Appendix A. The displaced exponential hole: spherical average, potential and 1s exchange energy

A.1 Premises and conventions

Hartree atomic units are used, with lengths in bohr (a₀) and energies in hartree (Eₕ). Bold letters denote vectors, and the corresponding light letters their lengths. The electrons are nonrelativistic and are described by a single determinant of orthonormal orbitals φ_iσ, each of definite spin σ. The density matrix and the density of spin σ are

γ_σ(𝐫,𝐫′) = Σ_i φ_iσ(𝐫) φ_iσ*(𝐫′),   ρ_σ(𝐫) = γ_σ(𝐫,𝐫),

where the sum runs over the occupied orbitals. The exchange energy of the determinant is

Eₓ = −(1/2) Σ_σ ∫d³r ∫d³r′ |γ_σ(𝐫,𝐫′)|² / |𝐫 − 𝐫′|.   (A1)

For a reference electron at a point 𝐫 with ρ_σ(𝐫) > 0, define the exchange hole at displacement 𝐮 as

n_σ(𝐫,𝐮) = |γ_σ(𝐫,𝐫+𝐮)|² / ρ_σ(𝐫).   (A2)

The hole is counted as a positive density of missing electrons, so the minus sign of exchange is carried by its potential. Orthonormality gives ∫d³r′ |γ_σ(𝐫,𝐫′)|² = ρ_σ(𝐫), and the hole therefore integrates to one over 𝐮.

The Coulomb kernel 1/u does not depend on the direction of 𝐮. The angular integration in (A1) can thus be done first, which defines the spherical average h_σ and the hole potential U_σ:

h_σ(𝐫,u) = (1/4π) ∫dΩ_u n_σ(𝐫,𝐮),   (A3)

U_σ(𝐫) = −∫d³u n_σ(𝐫,𝐮)/u = −4π ∫₀^∞ u h_σ(𝐫,u) du.   (A4)

Inserting (A2) and (A4) in (A1) gives

Eₓ = (1/2) Σ_σ ∫d³r ρ_σ(𝐫) U_σ(𝐫).   (A5)

The model premise is that the hole is an exponential centred at a displacement 𝐛 from the reference electron:

n(s) = (a³/8π) exp(−as),   s = |𝐮 − 𝐛|.   (A6)

The parameters a > 0 and b > 0 may depend on 𝐫 and σ but not on 𝐮, and the case b = 0 is reached as a limit. Since ∫₀^∞ s² exp(−as) ds = 2/a³, the model integrates to one for every a and b. In Sections A.2 and A.3 the labels 𝐫 and σ are dropped. Throughout, x = ab is the dimensionless displacement.

A.2 The spherical average

Take the polar axis along 𝐛, and let μ be the cosine of the angle between 𝐮 and 𝐛. The law of cosines gives s² = u² + b² − 2ubμ. The model does not depend on the azimuth, so (A3) becomes

h(u) = (1/2) ∫₋₁¹ n(s) dμ.

At fixed u > 0, differentiating the law of cosines gives s ds = −ub dμ. As μ goes from −1 to 1, s falls from b + u to |b − u|. Changing the variable to s and reversing the limits yields

h(u) = [a³/(16πbu)] ∫ s exp(−as) ds,   from s = |b − u| to s = b + u.   (A7)

Introduce the function

F(s) = (as + 1) exp(−as),   dF/ds = −a² s exp(−as).   (A8)

The integrand of (A7) has the antiderivative −F/a², so h(u) = [a/(16πbu)] [F(|b − u|) − F(b + u)]. Written out, the spherical average is

h(u) = [a/(16πbu)] [(a|b − u| + 1) exp(−a|b − u|) − (a(b + u) + 1) exp(−a(b + u))].   (A9)

It is positive, because F decreases for s > 0 and |b − u| < b + u. For b → 0 the difference of the two values of F approaches −2b dF/ds taken at s = u, and h(u) tends to the undisplaced exponential n(u).

The factor 1/u in (A9) causes no singularity. For u < b, put y = au and combine the exponentials into hyperbolic functions:

h(u) = (a³/8π) exp(−x) [(x + 1) sinh y − y cosh y]/(xy).

The bracket has the expansion xy + (x − 2)y³/6 + O(y⁵), so

h(u) = (a³/8π) exp(−x) [1 + (x − 2)y²/(6x) + O(y⁴)].   (A10)

The on-top value h(0) equals n(b), the value of the model at the reference electron. The sign of the quadratic term shows that u = 0 is a local maximum of h for x < 2 and a local minimum for x > 2.

The scaled distance y = au is varied in the figure, which shows the spherical average (A9), divided by its on-top value, at the fixed displacements x = 1, 2, 3 and 4. For x = 1 the average falls away from the reference electron, and for x = 2 it starts flat because the quadratic term in (A10) vanishes. For x = 3 and 4 it first rises to a maximum, which lies somewhat short of u = b (that is, y = x), and then decays.

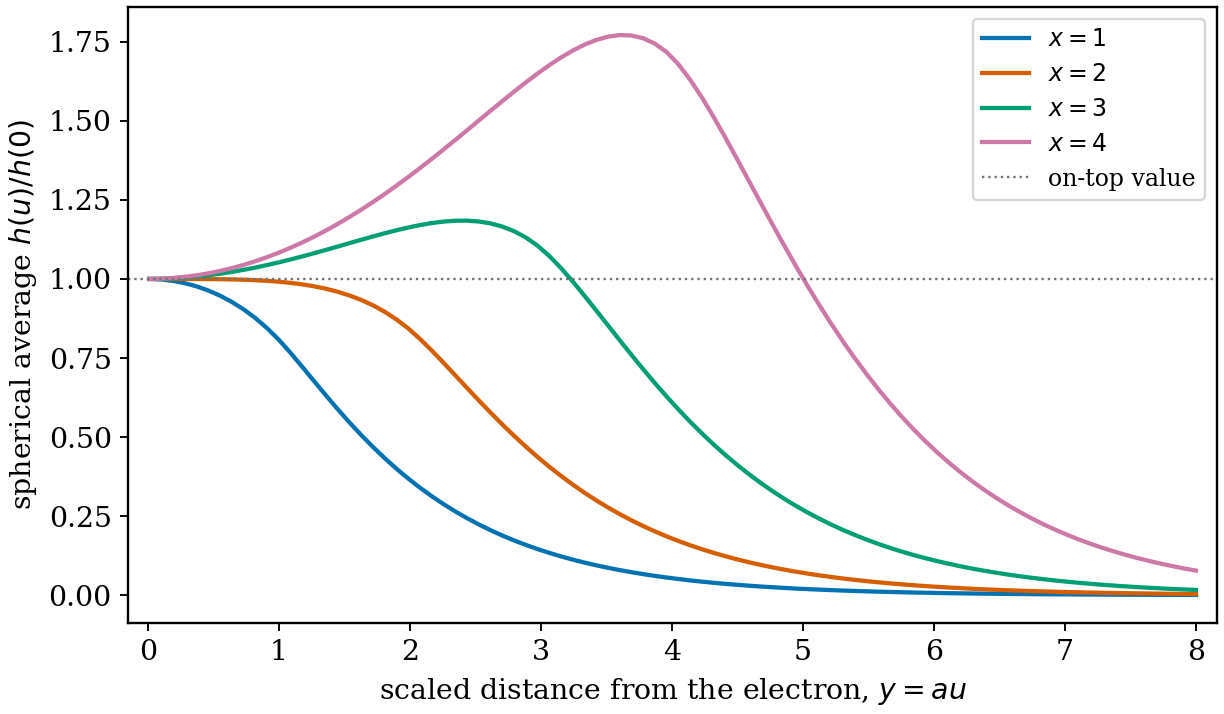

A.3 The potential

When (A9) is inserted in (A4), the factor u cancels its denominator:

U = −(a/4b) ∫₀^∞ [F(|b − u|) − F(b + u)] du.   (A11)

Both terms can be expressed through one integral, found by integration by parts:

G(t) = ∫₀ᵗ F(s) ds = [2 − (at + 2) exp(−at)]/a,   G(∞) = 2/a.   (A12)

Split the first term of (A11) at u = b. The part u < b gives G(b) with s = b − u, and the part u > b gives G(∞) with s = u − b. The integral of F(b + u), with s = b + u, is G(∞) − G(b). The contributions G(∞) cancel in the difference, which leaves 2G(b). Hence U = −aG(b)/(2b), or

U = −[1 − exp(−x) − (x/2) exp(−x)]/b.   (A13)

Newton's shell theorem gives a second derivation, since (A6) is spherical about its own centre and the kernel is Coulombic. Shells with s < b act at the reference point as if their charge lay at the centre. This enclosed charge is

Q(x) = 4π ∫₀ᵇ s² n(s) ds = 1 − (1 + x + x²/2) exp(−x).   (A14)

Each shell with s > b contributes its charge divided by its radius, and the integral of 4πs n(s) from b to infinity is (a/2)(1 + x) exp(−x). With a = x/b the two parts add to

−U = [1 − (1 + x + x²/2) exp(−x) + (x/2 + x²/2) exp(−x)]/b.

The terms in x² cancel, and (A13) is recovered.

For small x, expanding the exponential in (A13) gives

U = −(a/2) [1 − x²/6 + O(x³)].   (A15)

The potential is thus finite at zero displacement. At fixed a, differentiation of (A13) gives dU/db = Q(x)/b² > 0, so U rises monotonically from −a/2 towards zero. Its relative deviation from the potential −1/b of a point hole is

δ(x) = 1 + bU = (1 + x/2) exp(−x).   (A16)

Because dδ/dx = −(1 + x) exp(−x)/2 is negative, δ falls monotonically from 1 at x = 0 to zero as x → ∞. The potential therefore lies above −1/b and approaches it exponentially in x.

A.4 The hole of a 1s orbital

Suppose that a single orbital φ of spin σ is occupied. Then |γ_σ(𝐫,𝐫′)|² = ρ_σ(𝐫) ρ_σ(𝐫′), and (A2) reduces to

n_σ(𝐫,𝐮) = ρ_σ(𝐫 + 𝐮).   (A17)

The hole is the orbital density itself, wherever the reference electron lies. Take a normalised 1s orbital with exponent ζ > 0, centred on a nucleus at the origin:

φ(𝐫) = (ζ³/π)^(1/2) exp(−ζr),   ρ_σ(𝐫) = (ζ³/π) exp(−2ζr).   (A18)

Since (2ζ)³/(8π) = ζ³/π, the hole (A17) coincides with the model (A6) for 𝐛 = −𝐫, that is, for

a = 2ζ,   b = r,   x = 2ζr.   (A19)

Equation (A13) then becomes

U_σ(r) = −[1 − (1 + ζr) exp(−2ζr)]/r.   (A20)

This potential equals −ζ at the nucleus and tends to −1/r at large r, where the unit charge of the hole remains centred on the nucleus at distance r from the electron. By (A10), the spherically averaged hole changes from a local maximum to a local minimum at the electron when r passes 1/ζ.

The exchange energy of this one electron, Eₓ⁽¹⁾, is one spin term of (A5). With d³r = 4πr² dr and r = x/a,

Eₓ⁽¹⁾ = −(a/4) ∫₀^∞ [x exp(−x) − x exp(−2x) − (x²/2) exp(−2x)] dx.

The formula ∫₀^∞ xᵏ exp(−px) dx = k!/pᵏ⁺¹, for integer k ≥ 0 and p > 0, gives 1, 1/4 and 1/8 for the three terms. Therefore

Eₓ⁽¹⁾ = −(a/4)(1 − 1/4 − 1/8) = −5a/32 = −5ζ/16.   (A21)

For a one-electron ion of nuclear charge Z the ground-state exponent is ζ = Z, and Eₓ = −5Z/16.

By (A4) and (A17), −U_σ is the Coulomb potential of the orbital density. The Coulomb integral of the orbital with itself is consequently

J = ∫d³r ∫d³r′ ρ_σ(𝐫) ρ_σ(𝐫′)/|𝐫 − 𝐫′| = −2Eₓ⁽¹⁾ = 5ζ/8.   (A22)

The Hartree energy of one electron is J/2, and (A21) cancels it.

A.5 The screened hydrogenic pair

Let two electrons of opposite spin occupy the orbital (A18) in the field of a fixed point nucleus of charge Z ≥ 1. Each spin channel holds one orbital, so (A17) to (A22) apply to each, and the sum over spins gives

Eₓ = 2Eₓ⁽¹⁾ = −5ζ/8.   (A23)

The total density is twice the orbital density. Its Hartree energy is E_H = (1/2)(4J) = 5ζ/4, and the net repulsion is E_H + Eₓ = J. Because |∇φ| = ζφ, each electron has the kinetic energy (1/2) ∫|∇φ|² d³r = ζ²/2. The mean of 1/r in the orbital is −U_σ(0) = ζ, so each electron has the nuclear attraction energy −Zζ. The energy of the pair is

E(ζ) = ζ² − 2Zζ + 5ζ/8.   (A24)

The exponent is fixed by the variational principle. The condition dE/dζ = 2ζ − 2Z + 5/8 = 0, with d²E/dζ² = 2 > 0, gives the minimum

ζ = Z − 5/16,   E = −(Z − 5/16)².   (A25)

Within this family of orbitals, each electron screens the nucleus from its partner by 5/16 of a unit charge.

A.6 Numerical illustration: the K shell of silicon

Take Z = 14. The K shell is assumed to be the pair of Section A.5, with the other twelve electrons of the atom omitted, and the following numbers belong to this nonrelativistic, single-determinant model.

Equation (A25) gives ζ = 13.6875 a₀⁻¹. The hole has the decay constant a = 27.375 a₀⁻¹, and its curvature at the electron changes sign at r = 1/ζ, a distance of 3.87 pm from the nucleus. At the nucleus the hole potential is −13.69 Eₕ, or −372.5 eV. Equations (A13) and (A19) give the following values, where the last column is the ratio of U to the point-hole potential −1/r.

x     r (pm)     U (Eₕ)     −rU
1     1.93       -12.27     0.448
2     3.87       -9.98      0.729
4     7.73       -6.47      0.945
8     15.46      -3.42      0.998

By (A16), the relative deviation from −1/r falls below 0.01 for x > 5.99, that is, beyond r = 11.6 pm. Since the hole and the orbital density coincide, (A14) gives the fraction of the K-shell charge inside this radius as 0.938.

The Hartree energy of the pair is 17.11 Eₕ, and its total energy is −187.3 Eₕ. By (A21), the exchange energy per electron is −4.277 Eₕ, or −116.4 eV. By (A23), the exchange energy of the model K shell is Eₓ = −8.555 Eₕ, or −232.8 eV, which cancels half of the Hartree energy.